# Entropy rate of random bits sampled from the telegraph noise of a flash cell

Consider a model flash cell held at a fixed read bias, with one trap in its tunnel oxide. The trap captures and emits an electron at random, so the read current jumps between two levels. A clocked comparator turns this telegraph signal into a stream of bits. We derive the entropy that each sample adds to the stream, as a function of the capture time, the emission time and the clock period.

## Premises and conventions

Let $s$ denote continuous time and $t>0$ the sampling interval. The results hold under five premises.

1. **Two states.** The trap is either empty (state 0) or filled (state 1).
2. **Constant rates.** In a short time $ds$, an empty trap captures an electron with probability $ds/\tau_c$, and a filled trap emits with probability $ds/\tau_e$. These probabilities are independent of the earlier history, and $\tau_c$ and $\tau_e$ are positive constants.
3. **Ideal readout.** Each read is instantaneous, reports the state without error and leaves the state and the rates unchanged.
4. **Stationarity.** The occupancy has reached its steady state before the first read.
5. **Periodic sampling.** The bits $X_1,X_2,\dots$ are the states of the trap at times separated by $t$.

By premise 2, the probability $S$ that an empty trap has not yet captured obeys $dS/ds=-S/\tau_c$. Hence $S=e^{-s/\tau_c}$, and the mean waiting time is $\tau_c$. The capture time $\tau_c$ is therefore the mean dwell time in the *empty* state. By the same argument, the emission time $\tau_e$ is the mean dwell time in the *filled* state.

Entropies are Shannon entropies in bits unless stated otherwise. A bit that equals 1 with probability $x$ has the binary entropy

$$h(x)=-x\log_2x-(1-x)\log_2(1-x),$$

with $h(0)=h(1)=0$. This function satisfies $h(x)=h(1-x)$, and its derivatives are

$$h'(x)=\log_2\frac{1-x}{x},\qquad h''(x)=-\frac{1}{x(1-x)\ln 2}. \tag{1}$$

The entropy $H_n$ of a word of $n$ samples and the entropy rate $H$, in bits per sample, are defined by

$$H_n=-\sum_{x_1,\dots,x_n}\Pr(x_1,\dots,x_n)\log_2\Pr(x_1,\dots,x_n),\qquad H=\lim_{n\to\infty}\frac{H_n}{n}. \tag{2}$$

## Step 1: Relaxation of the occupancy

Let $q(s)$ be the probability that the trap is filled. Capture raises it at the rate $(1-q)/\tau_c$, and emission lowers it at the rate $q/\tau_e$:

$$\frac{dq}{ds}=\frac{1-q}{\tau_c}-\frac{q}{\tau_e}=\frac{1}{\tau_c}-gq,\qquad g=\frac1{\tau_c}+\frac1{\tau_e}.$$

Setting the derivative to zero gives the steady probabilities of the filled and empty states,

$$p_1=\frac{1}{g\tau_c}=\frac{\tau_e}{\tau_c+\tau_e},\qquad p_0=1-p_1=\frac{1}{g\tau_e}=\frac{\tau_c}{\tau_c+\tau_e}. \tag{3}$$

The deviation from the steady state obeys $d(q-p_1)/ds=-g(q-p_1)$, so

$$q(s)=p_1+\left[q(0)-p_1\right]e^{-gs}. \tag{4}$$

Knowledge of the initial state thus decays at the relaxation rate $g$, the sum of the capture and emission rates.

## Step 2: Transition probabilities between samples

Define the memory factor

$$\lambda=e^{-gt},\qquad 0<\lambda<1.$$

Suppose a read returns 0. By premise 3 the trap is then empty, so $q(0)=0$, and Eq. (4) gives the probability $a=q(t)$ that the next read returns 1. If a read returns 1, then $q(0)=1$, and the next read returns 0 with probability $b=1-q(t)$. The two results are

$$a=p_1(1-\lambda),\qquad b=p_0(1-\lambda). \tag{5}$$

Equation (4) follows the occupancy through any number of captures and emissions, so $a$ and $b$ include the paths on which the trap switches several times between reads.

Let $P_{ij}$ be the probability of reading $j$ directly after reading $i$. With rows and columns in the order 0, 1,

$$P=\begin{pmatrix}1-a&a\\ b&1-b\end{pmatrix}.$$

Equation (5) gives $p_0a=p_1b$: the probability flow from 0 to 1 balances the reverse flow. Together with premise 4, this means that every sample has the distribution $(p_0,p_1)$.

The covariance of neighbouring bits is $p_1(1-b)-p_1^2=p_0p_1\lambda$, and the variance of one bit is $p_0p_1$. Their ratio shows that $\lambda$ is the correlation coefficient of neighbouring bits.

## Step 3: Entropy of a word

By premise 2, once the present state is known, earlier states give no further information about the future. By premise 3, each bit reveals the present state. The bits therefore form a Markov chain, and the probability of a word factorises:

$$\Pr(x_1,\dots,x_n)=p_{x_1}\prod_{k=1}^{n-1}P_{x_kx_{k+1}}. \tag{6}$$

The logarithm turns this product into a sum:

$$-\log_2\Pr(x_1,\dots,x_n)=-\log_2p_{x_1}-\sum_{k=1}^{n-1}\log_2P_{x_kx_{k+1}}.$$

According to Eq. (2), $H_n$ is the average of this expression over all words, and we can average term by term. The first term depends on one bit with distribution $(p_0,p_1)$, so its average is $h(p_1)$.

Each of the other $n-1$ terms depends on one pair of neighbouring bits. The pair $(i,j)$ occurs with probability $p_iP_{ij}$ at every position, so all these terms have the same average:

$$-\sum_{i}p_i\sum_{j}P_{ij}\log_2P_{ij}=p_0\,h(a)+p_1\,h(b).$$

Here the inner sum has been recognised as the binary entropy of row $i$ of $P$. Adding the terms gives

$$H_n=h(p_1)+(n-1)\left[p_0\,h(a)+p_1\,h(b)\right]. \tag{7}$$

## Step 4: The entropy rate

Divide Eq. (7) by $n$ and let $n\to\infty$. The contribution $h(p_1)/n$ vanishes and $(n-1)/n$ tends to 1. Inserting Eq. (5) gives the result:

$$\boxed{H=p_0\,h\!\left[p_1\left(1-e^{-gt}\right)\right]+p_1\,h\!\left[p_0\left(1-e^{-gt}\right)\right]} \tag{8}$$

in bits per sample. The first term is the uncertainty of the next bit after a 0, weighted by how often a 0 occurs. The second is the corresponding term after a 1. By Eq. (7), the first sample supplies $h(p_1)$ and each later sample adds $H$.

## Step 5: Dependence on the sampling interval

From Eq. (5), $da/dt=p_1g\lambda$ and $db/dt=p_0g\lambda$. The chain rule and Eq. (1) then give

$$\frac{dH}{dt}=p_0p_1g\lambda\log_2\frac{(1-a)(1-b)}{ab}=p_0p_1g\lambda\log_2\left(1+\frac{\lambda}{ab}\right).$$

The second form uses $(1-a)(1-b)-ab=1-a-b=\lambda$. The derivative is positive, so a slower clock gives more entropy per sample.

As $t$ grows, $\lambda$ falls and $ab$ rises, so the derivative decreases and $H(t)$ is strictly concave. Since $H\to0$ as $t\to0$, concavity implies that the throughput $H/t$, the entropy per unit time, falls as $t$ grows. The choice of clock therefore trades entropy per sample against throughput.

**Slow sampling.** Treat $H$ as a function of $\lambda$ and expand about $\lambda=0$, where $a=p_1$ and $b=p_0$. The value there is $h(p_1)$, because $h(p_0)=h(p_1)$. The first derivative is $-p_0p_1[h'(p_1)+h'(p_0)]=0$. The second derivative is

$$p_0p_1^2\,h''(p_1)+p_1p_0^2\,h''(p_0)=-\frac{p_1+p_0}{\ln2}=-\frac{1}{\ln 2}.$$

Taylor's theorem gives

$$H=h(p_1)-\frac{\lambda^2}{2\ln2}+O(\lambda^3). \tag{9}$$

The rate approaches the ceiling $h(p_1)$ from below. This ceiling reaches its maximum of one bit at $p_1=1/2$, which requires $\tau_c=\tau_e$.

**Fast sampling.** As $t\to0$, Eqs. (3) and (5) give $a=t/\tau_c+O(t^2)$ and $b=t/\tau_e+O(t^2)$. For small $x$, $h(x)=x\log_2(e/x)+O(x^2)$, where $e$ is the base of natural logarithms. Using $p_0/\tau_c=p_1/\tau_e=1/(\tau_c+\tau_e)$ in Eq. (8), we obtain

$$\frac Ht\simeq\frac{1}{\tau_c+\tau_e}\log_2\frac{e^2\tau_c\tau_e}{t^2},$$

with a remainder that vanishes as $t\to0$. In this limit, halving $t$ raises the throughput by $2/(\tau_c+\tau_e)$. That equals the mean switching rate $p_0/\tau_c+p_1/\tau_e$, so each doubling of the clock frequency gains one bit per switching event.

## Step 6: The symmetric trap

For $\tau_c=\tau_e=\tau$ we have $p_0=p_1=1/2$ and $g=2/\tau$. The two flip probabilities coincide, and Eq. (8) becomes

$$H=h(a),\qquad a=\frac{1-\lambda}{2},\qquad \lambda=e^{-2t/\tau}. \tag{10}$$

The chance of guessing a whole word in one attempt is set by the most probable word. It is measured by the min-entropy rate, defined as

$$H_{\min}=-\lim_{n\to\infty}\frac1n\log_2\max\Pr(x_1,\dots,x_n).$$

Because $a<1/2$, each transition factor in Eq. (6) is largest when the bit repeats. The most probable words are thus all zeros and all ones, each with probability $\tfrac12(1-a)^{n-1}$. It follows that

$$H_{\min}=-\log_2(1-a)=1-\log_2(1+\lambda). \tag{11}$$

The difference $H-H_{\min}=a\log_2[(1-a)/a]$ is positive. Moreover, the shortfall of $H_{\min}$ from one bit is of first order in $\lambda$, while that of $H$ is of second order by Eq. (9). Solving Eq. (11) for $t$ shows that a target $H_{\min}\ge H_*$, with $0<H_*<1$, requires

$$t\ge\frac{\tau}{2}\ln\frac{1}{2^{\,1-H_*}-1}. \tag{12}$$

## Numerical illustration

Take a model trap with assumed capture and emission times of 1 ms each. Its relaxation rate is 2 ms$^{-1}$. Equations (10) and (11) give the following values.

| Interval $t$ (ms) | Correlation $\lambda$ | Flip probability $a$ | $H$ (bit/sample) | $H_{\min}$ (bit/sample) | $H/t$ (kbit/s) |
|---|---|---|---|---|---|
| 0.01 | 0.980 | 0.00990 | 0.0801 | 0.0144 | 8.01 |
| 0.1 | 0.819 | 0.0906 | 0.4386 | 0.1371 | 4.39 |
| 0.5 | 0.368 | 0.316 | 0.9000 | 0.5481 | 1.80 |
| 1 | 0.135 | 0.432 | 0.9867 | 0.8169 | 0.987 |
| 2 | 0.0183 | 0.491 | 0.9998 | 0.9738 | 0.500 |

In every row, zeros and ones are equally probable, so a single bit taken alone has one bit of entropy. The whole shortfall of $H$ comes from the correlation between samples.

At an interval of 1 ms, the model cell delivers 0.987 bits per sample. Shortening the interval to 0.01 ms multiplies the number of samples per second by 100, but multiplies the throughput by the smaller factor 8.12.

Finally, set a target of 0.99 bits per sample. Solving Eq. (10) numerically shows that the Shannon rate reaches it at an interval of 1.07 ms, a clock frequency of 0.934 kHz. By Eq. (12), the min-entropy rate reaches the same target at 2.48 ms, a clock frequency of 0.403 kHz.

The two rates of Step 6, Eqs. (10) and (11), are plotted against the sampling interval for $\tau$ = 1 ms, with points where they reach the target of 0.99 bits per sample. Both rise towards one bit, but $H_{\min}$ does so more slowly, because its shortfall is of first order in $\lambda$ and that of $H$ is of second order. The slow-sampling form, Eq. (9), follows $H$ closely beyond about 0.5 ms and overestimates it at shorter intervals.

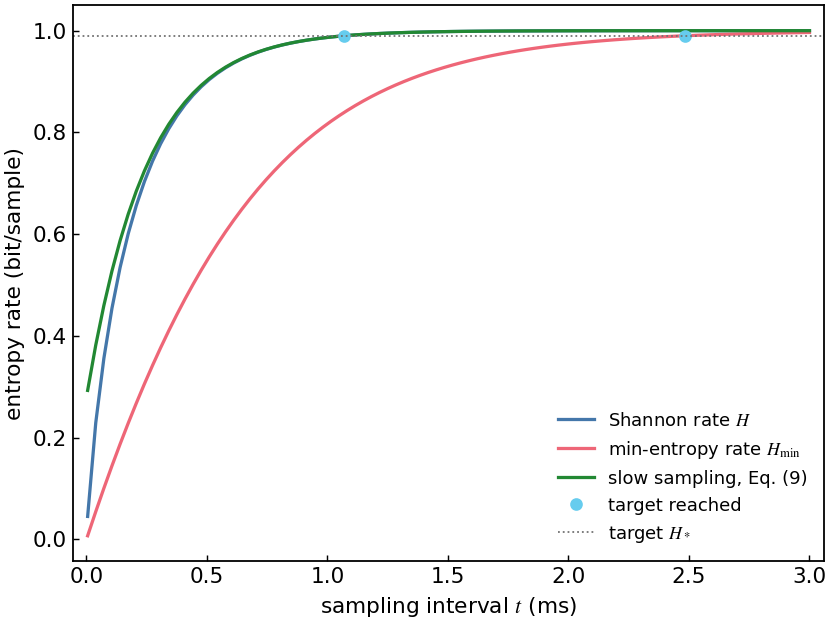

